Dear colleague,

The self-Hartree energy of an orbital cannot exceed a fixed multiple of the integral that sets its local exchange energy. I derive the best multiple for you here, carry it over to the Perdew–Zunger (PZ) self-interaction correction, and evaluate the result for a model of $\mathrm{H}_2^+$.

**Premises**

I use Hartree atomic units and the Coulomb interaction in unbounded three-dimensional space. For a density $n(\mathbf r)\ge 0$ define

$$N=\int n\,d^3r,\qquad I=\int n^{4/3}\,d^3r,\qquad U=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',$$

and admit every density with finite, nonzero $N$ and $I$. An orbital density $n=|\varphi|^2$ has $N=1$ and belongs to one spin. Its Fock exchange energy is $-U$, which cancels its self-Hartree energy.

The local spin-density approximation (LSDA) starts from Dirac's exchange energy of an unpolarised density, $E_x[n]=-\tfrac34(3/\pi)^{1/3}I$. The spin-scaling relation $E_x[n_\uparrow,n_\downarrow]=\tfrac12E_x[2n_\uparrow]+\tfrac12E_x[2n_\downarrow]$ multiplies this by $2^{1/3}$ when one spin is present:

$$E_x^{\rm LSDA}[n,0]=-AI,\qquad A=\frac34\left(\frac6\pi\right)^{1/3}.$$

I write a semilocal exchange functional with an enhancement factor $F(\mathbf r)$ relative to this fully polarised form:

$$E_x[n,0]=-A\int n^{4/3}F\,d^3r=-AF_{\rm eff}\,I .$$

The effective enhancement $F_{\rm eff}$ is thus the average of $F$ with weight $n^{4/3}$, and it equals 1 in the LSDA. For exchange, the PZ correction subtracts from the total energy, for each occupied orbital, the residue

$$\Delta=U+E_x[n,0]=\left(\frac UI-AF_{\rm eff}\right)I. \tag{1}$$

The PZ term of the orbital is $-\Delta$. To bound it we need the largest value of $U/I$ at unit norm.

**Step 1. A ratio without a scale**

Replace $n(\mathbf r)$ by $\alpha\,n(\beta\mathbf r)$, with $\alpha,\beta>0$. Then $N$, $I$ and $U$ are multiplied by $\alpha\beta^{-3}$, $\alpha^{4/3}\beta^{-3}$ and $\alpha^2\beta^{-5}$ respectively, so the ratio

$$W[n]=\frac{U}{N^{2/3}I}$$

is unchanged. Call its supremum $C$. For an orbital $W=U/I$, and in seeking $C$ we may use $\alpha$ and $\beta$ to set $N=I=1$.

**Step 2. The supremum is finite and is attained**

Rearranging a density into a spherical, non-increasing one with the same volume above each level preserves $N$ and $I$. By Riesz's rearrangement inequality, which applies because $n\ge0$ and the kernel $1/r$ is spherical and decreasing, it does not lower $U$. It therefore suffices to consider such densities.

Let $Q(r)$ be the electron number within radius $r$. Gauss's law gives the Hartree potential $v$, and the field energy gives $U$:

$$v(r)=\int_r^\infty\frac{Q(s)}{s^2}\,ds,\qquad U=\frac12\int_0^\infty\frac{Q(r)^2}{r^2}\,dr. \tag{2}$$

Put $V=4\pi r^3/3$ and $N=I=1$. Hölder's inequality gives $Q\le I^{3/4}V^{1/4}$, and monotonicity gives $Vn(r)^{4/3}\le I$. Together with $Q\le N$ these read

$$Q\le\min(1,V^{1/4}),\qquad n\le V^{-3/4}. \tag{3}$$

The integrand of $U$ in (2) is then bounded by a multiple of $r^{-1/2}$ at small $r$ and of $r^{-2}$ at large $r$. Integrating this envelope gives $C\le\tfrac32(4\pi/3)^{1/3}$, so $C$ is finite.

Now take a sequence of such densities with $U\to C$. They are monotone and, by (3), uniformly bounded outside any ball about the origin. Helly's selection theorem therefore supplies a subsequence that converges at every $r>0$. The bound on $n$ in (3) varies as $r^{-9/4}$ and is integrable over any ball, so $Q(r)$ converges by dominated convergence. The envelope just found makes $U$ converge for the same reason.

The limit density thus has $U=C$, while Fatou's lemma gives it $N\le1$ and $I\le1$. Its ratio $W$ is at least $C$, and by the definition of $C$ it equals $C$. A maximiser exists.

**Step 3. The equation of the maximiser**

Since $\delta U=\int v\,\delta n\,d^3r$, the first variation is

$$\delta\ln W=\int\left[\frac vU-\frac{2}{3N}-\frac{4n^{1/3}}{3I}\right]\delta n\,d^3r .$$

Where $n>0$, the variation may have either sign, and the bracket must vanish. Where $n=0$, we must keep $\delta n\ge0$, and the bracket cannot be positive. Multiply by $U$ and set $N=1$ and $U/I=C$. The two conditions combine into

$$\frac{4C}{3}\,n^{1/3}=\max\left(v-\frac{2U}{3},\,0\right). \tag{4}$$

The potential decreases continuously to zero at infinity, so the maximiser fills a ball and vanishes outside the radius where $v=2U/3$.

It is also regular at the centre. From $Q\le{\rm const}\cdot r^{3/4}$ and (2) we get $v\le{\rm const}\cdot r^{-1/4}$. Equation (4) improves this to $n\le{\rm const}\cdot r^{-3/4}$, whence $Q\le{\rm const}\cdot r^{9/4}$. Then $v(0)$ is finite and $v'=-Q/r^2$ tends to zero at the origin. By (4), the density has a finite central value $n_0$ and zero slope there.

**Step 4. The Lane–Emden equation and the constant**

Write $n=n_0\theta^3$ and $r=\ell\xi$. Inside the ball, (4) says $v=\tfrac23U+\tfrac43Cn_0^{1/3}\theta$. Poisson's equation $\nabla^2v=-4\pi n$ becomes

$$\frac{4Cn_0^{1/3}}{3\ell^2}\,\frac1{\xi^2}\frac{d}{d\xi}\left(\xi^2\frac{d\theta}{d\xi}\right)=-4\pi n_0\theta^3 .$$

The choice $\ell^2=C/(3\pi n_0^{2/3})$ removes the constants and leaves the Lane–Emden equation of index 3:

$$\frac1{\xi^2}\frac{d}{d\xi}\left(\xi^2\frac{d\theta}{d\xi}\right)=-\theta^3,\qquad\theta(0)=1,\quad\theta'(0)=0. \tag{5}$$

These initial conditions fix the solution uniquely, and its first zero $\xi_1$ marks the edge of the ball. Multiplying (5) by $\xi^2$ and integrating gives

$$\omega\equiv\int_0^{\xi_1}\xi^2\theta^3\,d\xi=-\xi_1^2\,\theta'(\xi_1).$$

The norm is therefore

$$1=4\pi n_0\ell^3\omega=4\pi\omega\left(\frac{C}{3\pi}\right)^{3/2}.$$

The central density has dropped out, as Step 1 requires. Solving for $C$, we have for every orbital

$$U\le C\int n^{4/3}\,d^3r,\qquad C=\frac{3\pi}{(4\pi\omega)^{2/3}}. \tag{6}$$

I integrate (5) from the series $\theta=1-\xi^2/6+\xi^4/40-\dots$ and continue by Taylor steps. This gives $\xi_1=$ 6.897 and $\omega=$ 2.018, and hence $C=$ 1.0918.

Equality holds for the orbital $\varphi\propto\theta^{3/2}$ inside the ball and zero outside. It vanishes at the edge as $(\xi_1-\xi)^{3/2}$, so its gradient is square-integrable. You cannot lower $C$ by demanding a finite kinetic energy.

**Step 5. The PZ term and the enhancement factor**

Insert (6) and $U>0$ into (1), with $F_{\rm eff}=1$:

$$-AI<\Delta^{\rm LSDA}\le(C-A)\,I. \tag{7}$$

Here $A=$ 0.9305 and $C-A=$ 0.1613. The PZ term for LSDA exchange thus lowers the energy by at most 0.1613 $I$ per orbital, and the Lane–Emden orbital reaches this limit.

The lower end of (7) cannot be improved either. Divide a density into $M$ copies of weight $1/M$ and move them infinitely far apart. Then $U\to U/M$ and $I\to M^{-1/3}I$, so $W\to M^{-2/3}W$, which approaches zero as $M$ grows.

For a general enhancement factor, (1) shows that $U$ is cancelled when $F_{\rm eff}=W/A$. By (6) this value cannot exceed $F_*=C/A$, and

$$\Delta\le A\,(F_*-F_{\rm eff})\,I. \tag{8}$$

The threshold is $F_*=$ 1.1733. **An effective enhancement above $F_*$ over-cancels the self-Hartree energy of any orbital**, making $\Delta$ negative. No smaller threshold serves for all orbitals, because a constant $F<F_*$ leaves $\Delta>0$ for the Lane–Emden orbital. Adding a non-positive correlation energy to $\Delta$ preserves the upper bounds in (7) and (8).

**Illustration: the $\sigma_g$ density of $\mathrm{H}_2^+$**

For nuclei a distance $R$ apart I take the model orbital

$$\varphi=\frac{a+b}{\sqrt{2(1+S)}},\qquad a=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r_a},\qquad b=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r_b},$$

where $r_a$ and $r_b$ are the distances to the nuclei. The exponent is assumed to be $\zeta=$ 1 bohr$^{-1}$ at every $R$, and the numbers below belong to this model. With $w=\zeta R$, the overlap is $S(w)=e^{-w}(1+w+w^2/3)$.

Let $(f|g)$ denote the Coulomb integral between distributions $f$ and $g$. Expanding $U=\tfrac12(n|n)$ with $n=(a^2+b^2+2ab)/[2(1+S)]$ gives

$$U=\zeta\,\frac{\tfrac58+J+4L+2\cdot K}{4(1+S)^2},$$

where $(a^2|a^2)=5\zeta/8$, $(a^2|b^2)=\zeta J$, $(a^2|ab)=\zeta L$ and $(ab|ab)=\zeta K$. These are the standard two-centre integrals of 1s functions with equal exponents, the last being Sugiura's:

$$J=\frac1w-e^{-2w}\left(\frac1w+\frac{11}8+\frac{3w}4+\frac{w^2}6\right),$$

$$L=e^{-w}\left(w+\frac18+\frac5{16w}\right)-e^{-3w}\left(\frac18+\frac5{16w}\right),$$

$$K=\frac{e^{-2w}}5\left(\frac{25}8-\frac{23w}4-3w^2-\frac{w^3}3\right)+\frac6{5w}\left[S^2(\gamma+\ln w)-2S\bar S\,{\rm Ei}(-2w)+\bar S^2\,{\rm Ei}(-4w)\right].$$

Here $\bar S=S(-w)$, $\gamma$ is Euler's constant and ${\rm Ei}$ is the exponential integral.

For $I$, use the coordinates $\lambda=(r_a+r_b)/R\ge1$ and $\mu=(r_a-r_b)/R\in[-1,1]$. The volume element, integrated over the azimuth, is $\tfrac14\pi R^3(\lambda^2-\mu^2)\,d\lambda\,d\mu$, and the density is

$$n=\frac{2\zeta^3}{\pi(1+S)}\,e^{-w\lambda}\cosh^2\frac{w\mu}2 .$$

With $k=4w/3$, integration over $\lambda$ leaves one quadrature:

$$I=\zeta\,\frac{\pi w^3}4\left[\frac2{\pi(1+S)}\right]^{4/3}e^{-k}\int_{-1}^1\left(\frac{1-\mu^2}k+\frac2{k^2}+\frac2{k^3}\right)\cosh^{8/3}\frac{w\mu}2\,d\mu .$$

At $R=0$ the orbital is a single 1s function, with $U=5\zeta/16$ and $I=(3/4)^3\pi^{-1/3}\zeta$. The limit $R\to\infty$ follows from the splitting in Step 5, with two copies.

| $R$ (bohr) | $U$ (hartree) | $I$ (a.u.) | $W=U/I$ | Cancelling $F_{\rm eff}=W/A$ | $\Delta^{\rm LSDA}$ (eV) |
|---|---|---|---|---|---|
| 0 | 0.3125 | 0.2880 | 1.085 | 1.166 | 1.21 |
| 1 | 0.2954 | 0.2719 | 1.086 | 1.168 | 1.15 |
| 2 | 0.2634 | 0.2462 | 1.070 | 1.149 | 0.93 |
| 4 | 0.2142 | 0.2215 | 0.967 | 1.039 | 0.22 |
| 6 | 0.1948 | 0.2233 | 0.872 | 0.938 | -0.35 |
| 10 | 0.1810 | 0.2282 | 0.793 | 0.852 | -0.85 |
| $\infty$ | 0.1562 | 0.2286 | 0.683 | 0.734 | -1.54 |

Every $W$ lies below $C$. The ratio reaches 99.4% of the bound at $R=0$ and 98.0% at 2 bohr. The LSDA residue changes sign between 4 and 6 bohr, so the PZ term lowers the energy of the compact densities in the table and raises that of the stretched ones. Evaluated on these densities, it raises the separated limit relative to $R=$ 2 bohr by 2.47 eV.

You can also read from the table that no constant enhancement cancels $U$ along the whole curve: it would have to be 1.149 at 2 bohr and 0.734 at infinite separation. There the LSDA already over-cancels, although its $F_{\rm eff}=1$ is below $F_*$. The condition $F_{\rm eff}\le F_*$ is therefore necessary for cancelling the self-Hartree energy, but it is not sufficient.

The plot below shows the cancelling enhancement $W/A$ of the model orbital against $R$ at $\zeta=$ 1 bohr$^{-1}$, together with the bound $F_*=$ 1.1733 and the LSDA value 1. The curve runs just under the bound for the compact densities and falls away as the bond is stretched. It crosses the LSDA line between 4 and 6 bohr, and beyond that point the LSDA over-cancels $U$.

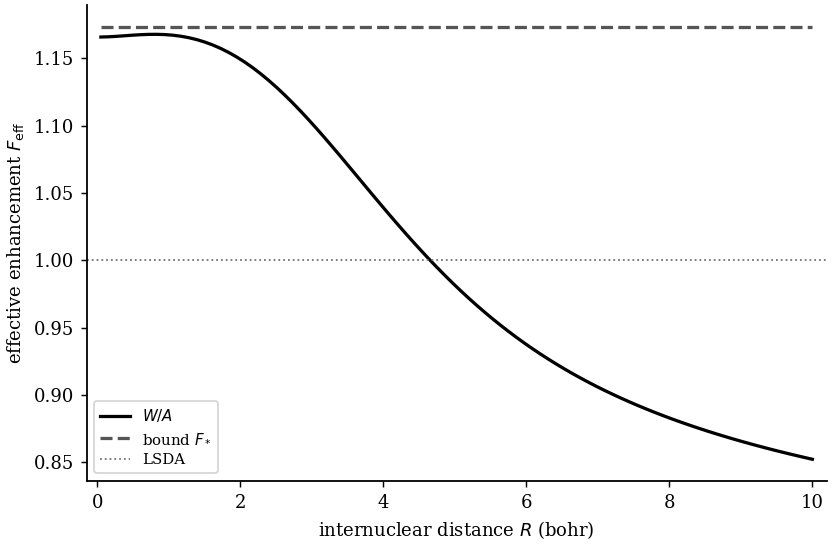

